## Changing one condition in a closed p-GaN gate

**Lecturer:** Take a uniform model layer of p-GaN in a transistor gate. At $t=0$ it holds Mg–H complexes at density $N_0$, with no free hydrogen and no unpassivated Mg. Injected carriers dissociate each complex at a rate $k$. The hydrogen stays in the layer and has no traps other than Mg. Let $N$ be the density of dissociated complexes. Free hydrogen and free Mg acceptors then both have density $N$, so recapture runs at $rN^2$:

$$\frac{dN}{dt}=k(N_0-N)-rN^2,\qquad N(0)=0 .$$

Which way, and how far, does $N$ move if we change one condition?

**Student:** Take the injection. Say $k$ is proportional to the injected flux and $r$ doesn't depend on it. Double the flux and you get twice the free hydrogen. Why calculate anything?

**Lecturer:** At the start you're right to leading order, because the initial slope is $kN_0$. Now try the plateau $N_\infty$, where

$$k(N_0-N_\infty)=rN_\infty^2 .$$

**Student:** Doubling $k$ doubles the left side.

**Lecturer:** At fixed $N_\infty$, yes. But $N_\infty$ rises, so fewer complexes remain, and the left side less than doubles. Hence $N_\infty^2$ less than doubles, and the plateau rises by a factor below $\sqrt2$.

**Student:** Then doubling $r$ should halve the plateau.

**Lecturer:** Test it the same way. The plateau falls, so more complexes remain and the left side grows. With $r$ doubled, $N_\infty^2$ must therefore stay above half its old value. The plateau keeps more than $1/\sqrt2$ of its height.

**Student:** And twice as many complexes at the start? Surely everything scales with $N_0$.

**Lecturer:** If $N_\infty$ doubled too, dissociation would double but recapture would quadruple. So the factor is below 2. The remaining density $N_0-N_\infty$ then more than doubles, so $N_\infty^2$ more than doubles as well. The factor lies between $\sqrt2$ and 2.

### The calculation

**Student:** Those are bounds. I want sizes.

**Lecturer:** Define $s=\sqrt{1+4rN_0/k}$. The right side of the rate equation has the roots

$$N_\infty=\frac{k(s-1)}{2r}=\frac{2N_0}{1+s},\qquad -M=-\frac{k(s+1)}{2r}=-\frac{2N_0}{s-1},$$

so $dN/dt=r(N_\infty-N)(N+M)$. Since $r(N_\infty+M)=sk$, separating variables and integrating from $N=0$ gives

$$\frac{(N+M)\,N_\infty}{M\,(N_\infty-N)}=e^{skt}.$$

Solve for $N$ and insert the two roots:

$$N=\frac{2N_0(e^{skt}-1)}{(s-1)+(s+1)e^{skt}}=\frac{2N_0}{1+s\coth(skt/2)} .$$

Differentiating $\ln N_\infty$ gives the response to small changes:

$$\frac{\partial\ln N_\infty}{\partial\ln k}=\frac{s-1}{2s},\qquad
\frac{\partial\ln N_\infty}{\partial\ln r}=-\frac{s-1}{2s},\qquad
\frac{\partial\ln N_\infty}{\partial\ln N_0}=\frac{s+1}{2s}.$$

**Student:** Recapture opposes release. So at least a larger $r$ must slow the approach to the plateau.

**Lecturer:** Write $z=N/N_\infty$. The factored rate equation becomes

$$\frac{dz}{dt}=(1-z)\left[k+rN_\infty(1+z)\right],\qquad rN_\infty=\frac{k(s-1)}{2}.$$

At fixed $k$, a larger $r$ raises $s$, hence the bracket. The layer reaches any given fraction of its plateau sooner.

**Student:** So more recapture gives more free hydrogen early on?

**Lecturer:** No, the plateau itself is lower. Expand the solution at short times:

$$N=N_0\left[kt-\frac{(kt)^2}{2}+\frac{(3-s^2)(kt)^3}{12}+\dots\right].$$

Recapture enters through $s^2$, first at third order and with a negative sign. For the time to half the plateau, set $N=N_\infty/2$. Then $\coth(skt_{1/2}/2)=2+1/s$, and

$$t_{1/2}=\frac{1}{sk}\ln\frac{3s+1}{s+1}.$$

### Five changes

**Student:** Put numbers in.

**Lecturer:** For the model layer I assume $N_0=$ 2 × 10¹⁹ cm⁻³, $k=$ 10⁻⁴ s⁻¹ and $r=$ 10⁻²³ cm³ s⁻¹ at 300 K. We make five separate changes:

1. Double the injected flux, and so $k$.
2. Double $r$.
3. Double $N_0$.
4. Heat the layer to 330 K. I assume that $k$ is set by injection alone and that $r\propto e^{-E_r/k_BT}$ with an assumed barrier $E_r=$ 0.3 eV.
5. Let the hydrogen leave the layer the moment it is released.

**Student:** For the fourth I say the plateau rises. Heat breaks bonds.

**Lecturer:** Under these premises heat changes $r$ alone, by a factor of 2.87. So the plateau must fall and the half-time must shorten, as in the second change. In the fifth, the recapture term vanishes, so $s=1$ and $N=N_0(1-e^{-kt})$. The plateau rises to $N_0$, and the half-time lengthens because the bracket shrinks to $k$.

| Case | $s$ | $N$ at 300 s (cm⁻³) | $N_\infty$ (cm⁻³) | $N_\infty$ relative to base | $t_{1/2}$ (s) |
|---|---|---|---|---|---|
| Base | 3 | 5.907 × 10¹⁷ | 1.00 × 10¹⁹ | 1 | 3050 |
| $k$ doubled | 2.24 | 1.163 × 10¹⁸ | 1.24 × 10¹⁹ | 1.24 | 1940 |
| $r$ doubled | 4.12 | 5.904 × 10¹⁷ | 7.81 × 10¹⁸ | 0.781 | 2330 |
| $N_0$ doubled | 4.12 | 1.181 × 10¹⁸ | 1.56 × 10¹⁹ | 1.56 | 2330 |
| Heated | 4.90 | 5.901 × 10¹⁷ | 6.78 × 10¹⁸ | 0.678 | 2000 |
| Hydrogen leaves | 1 | 5.911 × 10¹⁷ | 2 × 10¹⁹ | 2 | 6930 |

**Student:** Your small-change exponent for $k$ is 0.333. Doubling should then multiply the plateau by 1.26, but the table says 1.24.

**Lecturer:** The exponent is $\tfrac12-1/(2s)$, which falls as $s$ falls. Doubling $k$ lowers $s$ along the way, so the starting exponent overestimates the gain. Doubling $r$ raises $s$, so there the starting exponent underestimates the loss: it predicts a factor of 0.794, and the full result is 0.781.

**Student:** Why do doubled $r$ and doubled $N_0$ share one half-time?

**Lecturer:** At fixed $k$, $t_{1/2}$ depends on $s$, and $s$ contains $r$ and $N_0$ through their product. The plateau densities differ because $N_0$ also stands in front.

**Student:** I still don't like the heating result. You froze $k$.

**Lecturer:** Then release it. Let $k\propto e^{-E_k/k_BT}$ as well, with both prefactors independent of temperature. The plateau depends on the ratio $r/k$, so at fixed $N_0$

$$\frac{d\ln N_\infty}{dT}=\frac{s-1}{2s}\,\frac{E_k-E_r}{k_BT^2}.$$

Your sign holds if $E_k>E_r$. Mine holds if $E_k<E_r$, which includes the case $E_k=0$ in the table.

**Student:** So if one change makes the layer settle faster, I can't tell whether more hydrogen ends up free.

**Lecturer:** Right. Doubling $k$ and doubling $r$ both shorten $t_{1/2}$, yet the first raises the plateau and the second lowers it. The initial slope separates them: it doubles with $k$ and does not respond to $r$.

Doubling $k$ and doubling $r$ are compared here with the base case through $N(t)$, at fixed $N_0=$ 2 × 10¹⁹ cm⁻³ and with the other coefficient kept at its base value, $k=$ 10⁻⁴ s⁻¹ or $r=$ 10⁻²³ cm³ s⁻¹. Both changes move the half-plateau point to earlier times, but doubling $k$ moves it up and doubling $r$ moves it down. At the start the curve for doubled $r$ runs along the base curve, while the one for doubled $k$ climbs away from both.

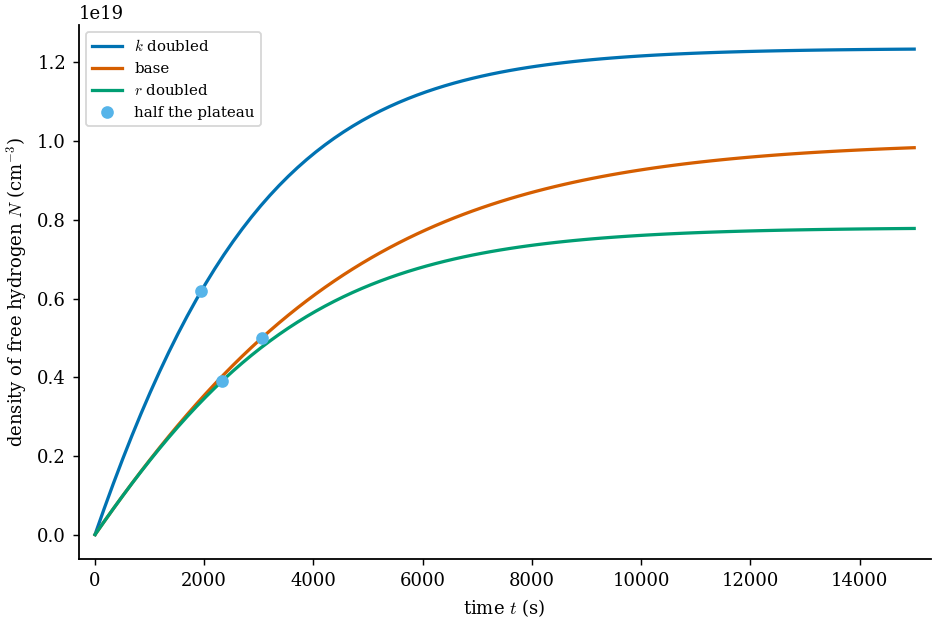

